\section*{Steam threshold against fluorination of an alumina catalyst}

\subsection*{Statement}

A gas containing $\mathrm{CF_4}$ and steam flows over an alumina catalyst. Hydrolysis turns the $\mathrm{CF_4}$ into $\mathrm{CO_2}$ and $\mathrm{HF}$, and the $\mathrm{HF}$ can turn the alumina into aluminium fluoride:
\begin{equation}
\mathrm{CF_4 + 2\,H_2O \rightarrow CO_2 + 4\,HF},
\label{hyd}
\end{equation}
\begin{equation}
\mathrm{Al_2O_3(s) + 6\,HF(g) = 2\,AlF_3(s) + 3\,H_2O(g)} .
\label{fluo}
\end{equation}

\textbf{Conventions.} Every pressure below is divided by the standard pressure $p^\circ = 1$ bar and is therefore a pure number. The total pressure is $P$. At the catalyst inlet, after all streams have been mixed, the partial pressure of $\mathrm{CF_4}$ is $y>0$ and that of steam is $w$. The local partial pressures of $\mathrm{HF}$ and steam are $p_F$ and $p_W$. The equilibrium constant $K$ belongs to reaction (\ref{fluo}) as written, with the same $p^\circ$, and
\begin{equation}
\kappa = K^{1/3} .
\label{kappa}
\end{equation}
The conversion $X$ is the fraction of the inlet $\mathrm{CF_4}$ that has been hydrolysed; it rises from 0 at the inlet to 1 at the exit. ``Stable'' means that the Gibbs energy of reaction (\ref{fluo}), taken from left to right in the local gas, is positive.

\textbf{Premises.}
\begin{enumerate}
\item The gases are ideal. Alumina and aluminium fluoride are pure bulk solids of unit activity, and no other aluminium compound is considered.
\item Temperature $T$ and total pressure $P$ are uniform along the bed.
\item The inlet gas holds no $\mathrm{HF}$. Reaction (\ref{hyd}) is the one reaction that changes the gas while the alumina is intact, and it runs to completion, which requires $w\ge 2y$.
\end{enumerate}

\textbf{Result.} Alumina is stable in a gas containing $\mathrm{HF}$ if and only if
\begin{equation}
p_W > \kappa\,p_F^{\,2} .
\label{local}
\end{equation}
The whole bed, exit included, is stable if and only if
\begin{equation}
w > w_c = 2y + \frac{16\,\kappa\,y^2}{1+2y/P} .
\label{exact}
\end{equation}
When the change in the number of gas molecules is neglected, the threshold becomes
\begin{equation}
w > w_0 = 2y + 16\,\kappa\,y^2 .
\label{simple}
\end{equation}
Since $w_0>w_c$, condition (\ref{simple}) is sufficient for stability even when the mole change is counted. The first term of $w_0$ is the steam consumed by hydrolysis. The second is the steam that must be left over to hold back the fluorination.

\subsection*{Proof, step 1: the local criterion}

Let reaction (\ref{fluo}) advance by a small extent $d\xi$ at fixed $T$ and $P$, in a gas whose composition is maintained by the flow. The Gibbs energy changes by $\Delta_r G\,d\xi$, where
\begin{equation}
\Delta_r G = 2\mu_{\mathrm{AlF_3}} + 3\mu_{\mathrm{H_2O}} - \mu_{\mathrm{Al_2O_3}} - 6\mu_{\mathrm{HF}} .
\end{equation}
By premise 1 each gas has $\mu_i=\mu_i^\circ+RT\ln p_i$ and each solid has $\mu_i=\mu_i^\circ$. Collecting the standard terms in $\Delta_r G^\circ$ gives
\begin{equation}
\Delta_r G = \Delta_r G^\circ + RT\ln\frac{p_W^{\,3}}{p_F^{\,6}} .
\label{drg}
\end{equation}
The equilibrium constant is defined by $\Delta_r G^\circ=-RT\ln K$. With $K=\kappa^3$, equation (\ref{drg}) becomes
\begin{equation}
\Delta_r G = RT\ln\frac{p_W^{\,3}}{\kappa^3 p_F^{\,6}}
= 3RT\ln\frac{p_W}{\kappa\,p_F^{\,2}} .
\label{affinity}
\end{equation}
The logarithm is positive exactly when its argument exceeds 1, which is condition (\ref{local}). If the argument is below 1, the formation of fluoride lowers the Gibbs energy and the alumina is unstable. If it equals 1, the two solids coexist.

At the inlet $p_F=0$ and $w>0$. As $p_F$ tends to zero at positive $p_W$, $\Delta_r G$ grows without bound, so alumina is stable there. Condition (\ref{local}) then reads $p_W>0$ and gives the same answer.

Two conventions enter $\kappa$. If reaction (\ref{fluo}) is written for one $\mathrm{AlF_3}$, all coefficients are halved and its constant is $K'=K^{1/2}$; then $\kappa=K'^{\,2/3}$, and the threshold is unchanged. If pressures $\tilde p_i=p_i\,p^\circ$ with units are preferred, condition (\ref{local}) reads
\begin{equation}
\tilde p_W > \frac{\kappa}{p^\circ}\,\tilde p_F^{\,2},
\end{equation}
so the coefficient of the squared pressure has the dimension of an inverse pressure.

\subsection*{Proof, step 2: the gas at conversion $X$}

Take an amount of inlet gas containing $P$ moles in total. By Dalton's law it contains $y$ moles of $\mathrm{CF_4}$, $w$ moles of steam and $P-y-w$ moles of gases that do not react. When $Xy$ moles of $\mathrm{CF_4}$ have been hydrolysed, reaction (\ref{hyd}) leaves these amounts:

\begin{center}
\begin{tabular}{ll}
\hline
Species & Moles at conversion $X$ \\
\hline
$\mathrm{CF_4}$ & $y-Xy$ \\
$\mathrm{H_2O}$ & $w-2Xy$ \\
$\mathrm{CO_2}$ & $Xy$ \\
$\mathrm{HF}$ & $4Xy$ \\
Unreactive gases & $P-y-w$ \\
\hline
\end{tabular}
\end{center}

Their sum is $P+2Xy$: three molecules on the left of reaction (\ref{hyd}) become five on the right. The total pressure stays at $P$, so each partial pressure is the number of moles multiplied by $P/(P+2Xy)$. With
\begin{equation}
D(X)=1+\frac{2Xy}{P}
\label{D}
\end{equation}
the two pressures needed are
\begin{equation}
p_W=\frac{w-2Xy}{D},\qquad p_F=\frac{4Xy}{D} .
\label{pressures}
\end{equation}

Fluorination contributes no term to this balance. The question is whether intact alumina is stable in the gas that hydrolysis produces, and with intact alumina reaction (\ref{fluo}) has neither consumed $\mathrm{HF}$ nor released steam.

\subsection*{Proof, step 3: the exit sets the threshold}

Insert (\ref{pressures}) into the local criterion (\ref{local}):
\begin{equation}
\frac{w-2Xy}{D} > \frac{16\,\kappa\,X^2y^2}{D^2} .
\end{equation}
Multiplication by the positive number $D$ preserves the inequality and gives
\begin{equation}
w > g(X),\qquad g(X)=2Xy+\frac{16\,\kappa\,X^2y^2}{1+2Xy/P} .
\label{g}
\end{equation}
The function $g(X)$ is the inlet steam needed to protect alumina at the place where the conversion is $X$. Its derivative follows from the quotient rule:
\begin{equation}
\frac{dg}{dX}=2y+\frac{32\,\kappa\,X y^2\,(1+Xy/P)}{(1+2Xy/P)^2} .
\label{slope}
\end{equation}
Both terms are nonnegative and the first is positive, so $g$ increases strictly from $g(0)=0$ to $g(1)$. A bed that satisfies (\ref{g}) at $X=1$ therefore satisfies it at every smaller conversion. Conversely, a bed that fails at $X=1$ is not stable at its exit. Thus $w>g(1)$ is necessary and sufficient for the whole bed, and $g(1)=w_c$ is the threshold (\ref{exact}).

\subsection*{Proof, step 4: neglecting the mole change}

Setting $D=1$ in (\ref{pressures}) gives $p_W=w-2y$ and $p_F=4y$ at the exit. The local criterion is then $w-2y>\kappa\,(4y)^2$, which is (\ref{simple}). The two thresholds differ by
\begin{equation}
w_0-w_c = 16\,\kappa\,y^2\left(1-\frac{P}{P+2y}\right)
=\frac{32\,\kappa\,y^3}{P+2y} > 0 .
\label{difference}
\end{equation}
The sign has a simple origin. The extra molecules dilute steam and $\mathrm{HF}$ by the same factor $D$, but $\mathrm{HF}$ enters the criterion squared. Dilution therefore lowers the right side of (\ref{local}) more than the left.

Divided by the second term of $w_0$, the difference is $2y/(P+2y)$. This fraction tends to zero as $y/P$ tends to zero, whatever the value of $\kappa$. In that limit (\ref{simple}) is necessary as well as sufficient. This completes the proof.

\subsection*{Consequence 1: largest $\mathrm{CF_4}$ load for a given steam supply}

Let $w$ be fixed and let $z=Xy$ be the hydrolysed part of the inlet $\mathrm{CF_4}$ pressure. With the mole change neglected, the boundary of stability is
\begin{equation}
16\,\kappa z^2+2z-w=0 .
\end{equation}
The product of the roots is negative, so exactly one root is positive:
\begin{equation}
z_c=\frac{-1+\sqrt{1+16\kappa w}}{16\kappa}
=\frac{w}{1+\sqrt{1+16\kappa w}} .
\label{zc}
\end{equation}
The second form follows on multiplying numerator and denominator by the sum of 1 and the square root. Since $w_0$ increases with $y$, condition (\ref{simple}) is equivalent to $y<z_c$. Hence $z_c$ is the upper limit of the $\mathrm{CF_4}$ pressure that passes the simple criterion.

The same root locates the danger zone in a bed with too little steam. Suppose $2y\le w<w_c$. Because $g$ is continuous and strictly increasing, there is exactly one conversion $X_c$ between 0 and 1 with $g(X_c)=w$. Alumina is stable upstream of that place and unstable downstream of it. Counting the mole change lowers the required steam at every positive $X$, so $g(z_c/y)<w$ and
\begin{equation}
X_c > \frac{z_c}{y} .
\label{xc}
\end{equation}

\subsection*{Consequence 2: steam ratio, dilution and pressure}

Division of (\ref{simple}) by $y$ gives the required ratio of steam to $\mathrm{CF_4}$:
\begin{equation}
\frac{w}{y} > 2+16\,\kappa\,y .
\label{ratio}
\end{equation}
The stoichiometric ratio is 2, and the excess above it is proportional to the $\mathrm{CF_4}$ pressure. If the inlet gas is diluted $d$-fold with an unreactive gas at fixed $T$ and $P$, both $y$ and $w$ fall by the factor $d$. The ratio $w/y$ stays the same, while the second term on the right of (\ref{ratio}) falls by the factor $d$. Dilution thus widens the stable range at a fixed steam ratio.

Compression acts in the opposite direction. With inlet mole fractions $x=y/P$ and $x_W=w/P$, condition (\ref{simple}) becomes
\begin{equation}
x_W > 2x+16\,\kappa P x^2 ,
\end{equation}
so at fixed $x$ the excess steam fraction grows in proportion to $P$.

\subsection*{Consequence 3: temperature limit}

Let the standard enthalpy $\Delta H^\circ$ and entropy $\Delta S^\circ$ of reaction (\ref{fluo}) be independent of temperature, with $\Delta H^\circ<0$. Then
\begin{equation}
\ln K=-\frac{\Delta H^\circ}{RT}+\frac{\Delta S^\circ}{R} ,
\label{lnk}
\end{equation}
and differentiation of $w_0$ at fixed $y$ gives
\begin{equation}
\frac{\partial w_0}{\partial T}=16\,y^2\,\frac{\partial\kappa}{\partial T}
=\frac{16\,\kappa\,y^2\,\Delta H^\circ}{3RT^2}<0 .
\label{dwdt}
\end{equation}
A cooler bed therefore needs more steam, provided that hydrolysis is still complete.

For a given supply $w>2y$, condition (\ref{simple}) is $\kappa<r$ with
\begin{equation}
r=\frac{w-2y}{16y^2} .
\end{equation}
Equality means $\ln K=3\ln r$. Inserting (\ref{lnk}) and solving for $T$ yields
\begin{equation}
T_s=\frac{\Delta H^\circ}{\Delta S^\circ-3R\ln r} .
\label{ts}
\end{equation}
This temperature is positive if $3R\ln r>\Delta S^\circ$. Since $K$ falls with rising temperature, (\ref{simple}) then holds for every $T>T_s$. Because (\ref{simple}) is sufficient, alumina is stable at all these temperatures under the stated premises.

\subsection*{Numerical illustration}

The inlet gas contains 0.5 percent $\mathrm{CF_4}$ by mole at $T=1000$ K and $P=1$, so $y=0.00500$. The catalyst is a model alumina with the assumed values $\Delta H^\circ=-430$ kJ/mol and $\Delta S^\circ=-390$ J/(mol K) for reaction (\ref{fluo}). All results below belong to this model.

\textbf{Threshold.} The standard Gibbs energy is
\begin{equation}
\Delta_r G^\circ=\Delta H^\circ-T\Delta S^\circ=-40\ \mathrm{kJ/mol},
\end{equation}
which gives $K=123$ and $\kappa=4.97$. Hydrolysis consumes steam equal to $2y$, or 1 percent of the inlet gas. The second term of $w_0$ adds 0.199 percent. The required inlet steam is therefore
\begin{equation}
\frac{w_0}{P}=1.199\ \mathrm{percent},\qquad
\frac{w_c}{P}=1.197\ \mathrm{percent},
\end{equation}
without and with the mole change. The corresponding ratio $w_0/y$ is 2.40.

\textbf{Sufficient steam.} Let the inlet gas contain 2.5 percent steam. Equations (\ref{pressures}) give $p_W=0.0149$ and $p_F=0.0198$ at the exit, and (\ref{affinity}) gives $\Delta_r G=50.7$ kJ/mol. The positive sign confirms that the model alumina is stable. With this steam supply the simple criterion admits $\mathrm{CF_4}$ up to 0.916 percent. At the original $\mathrm{CF_4}$ content, (\ref{ts}) gives $T_s=895$ K, so the bed may cool from its operating temperature to any temperature above this value without losing stability, as long as hydrolysis remains complete.

\textbf{Insufficient steam.} With 1.1 percent steam the supply exceeds the stoichiometric demand but lies below $w_c$. Relation (\ref{xc}) gives $X_c>0.929$. The alumina is stable at least up to this conversion, and at the exit it is unstable against fluorination. Steam that suffices to hydrolyse all the $\mathrm{CF_4}$ thus need not suffice to protect the catalyst.

How much steam must the inlet gas hold beyond the hydrolysis demand to keep the whole bed stable? The figure shows the threshold $w_c/P$ and the demand $2y/P$ against the $\mathrm{CF_4}$ content for the model alumina at $T=1000$ K and $P=1$, with the two steam supplies considered above as points. The gap between the curves, where hydrolysis is complete but the alumina at the exit is unstable, widens as the $\mathrm{CF_4}$ content rises; the supply of 1.1 percent steam lies in this gap, and that of 2.5 percent lies above it.

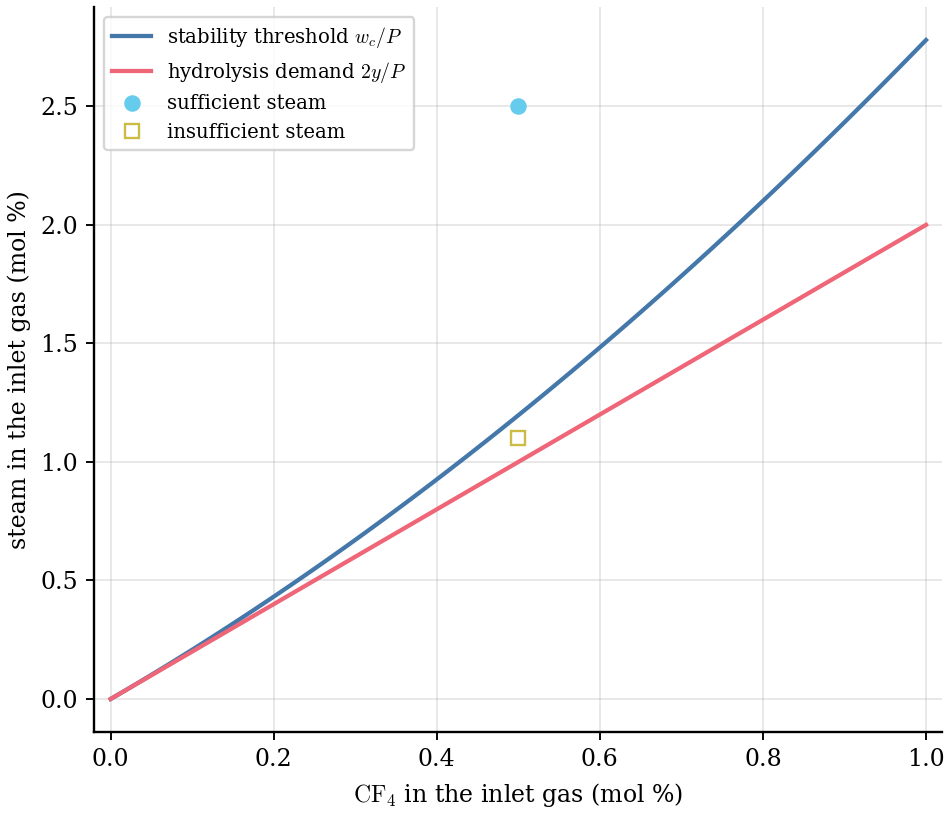

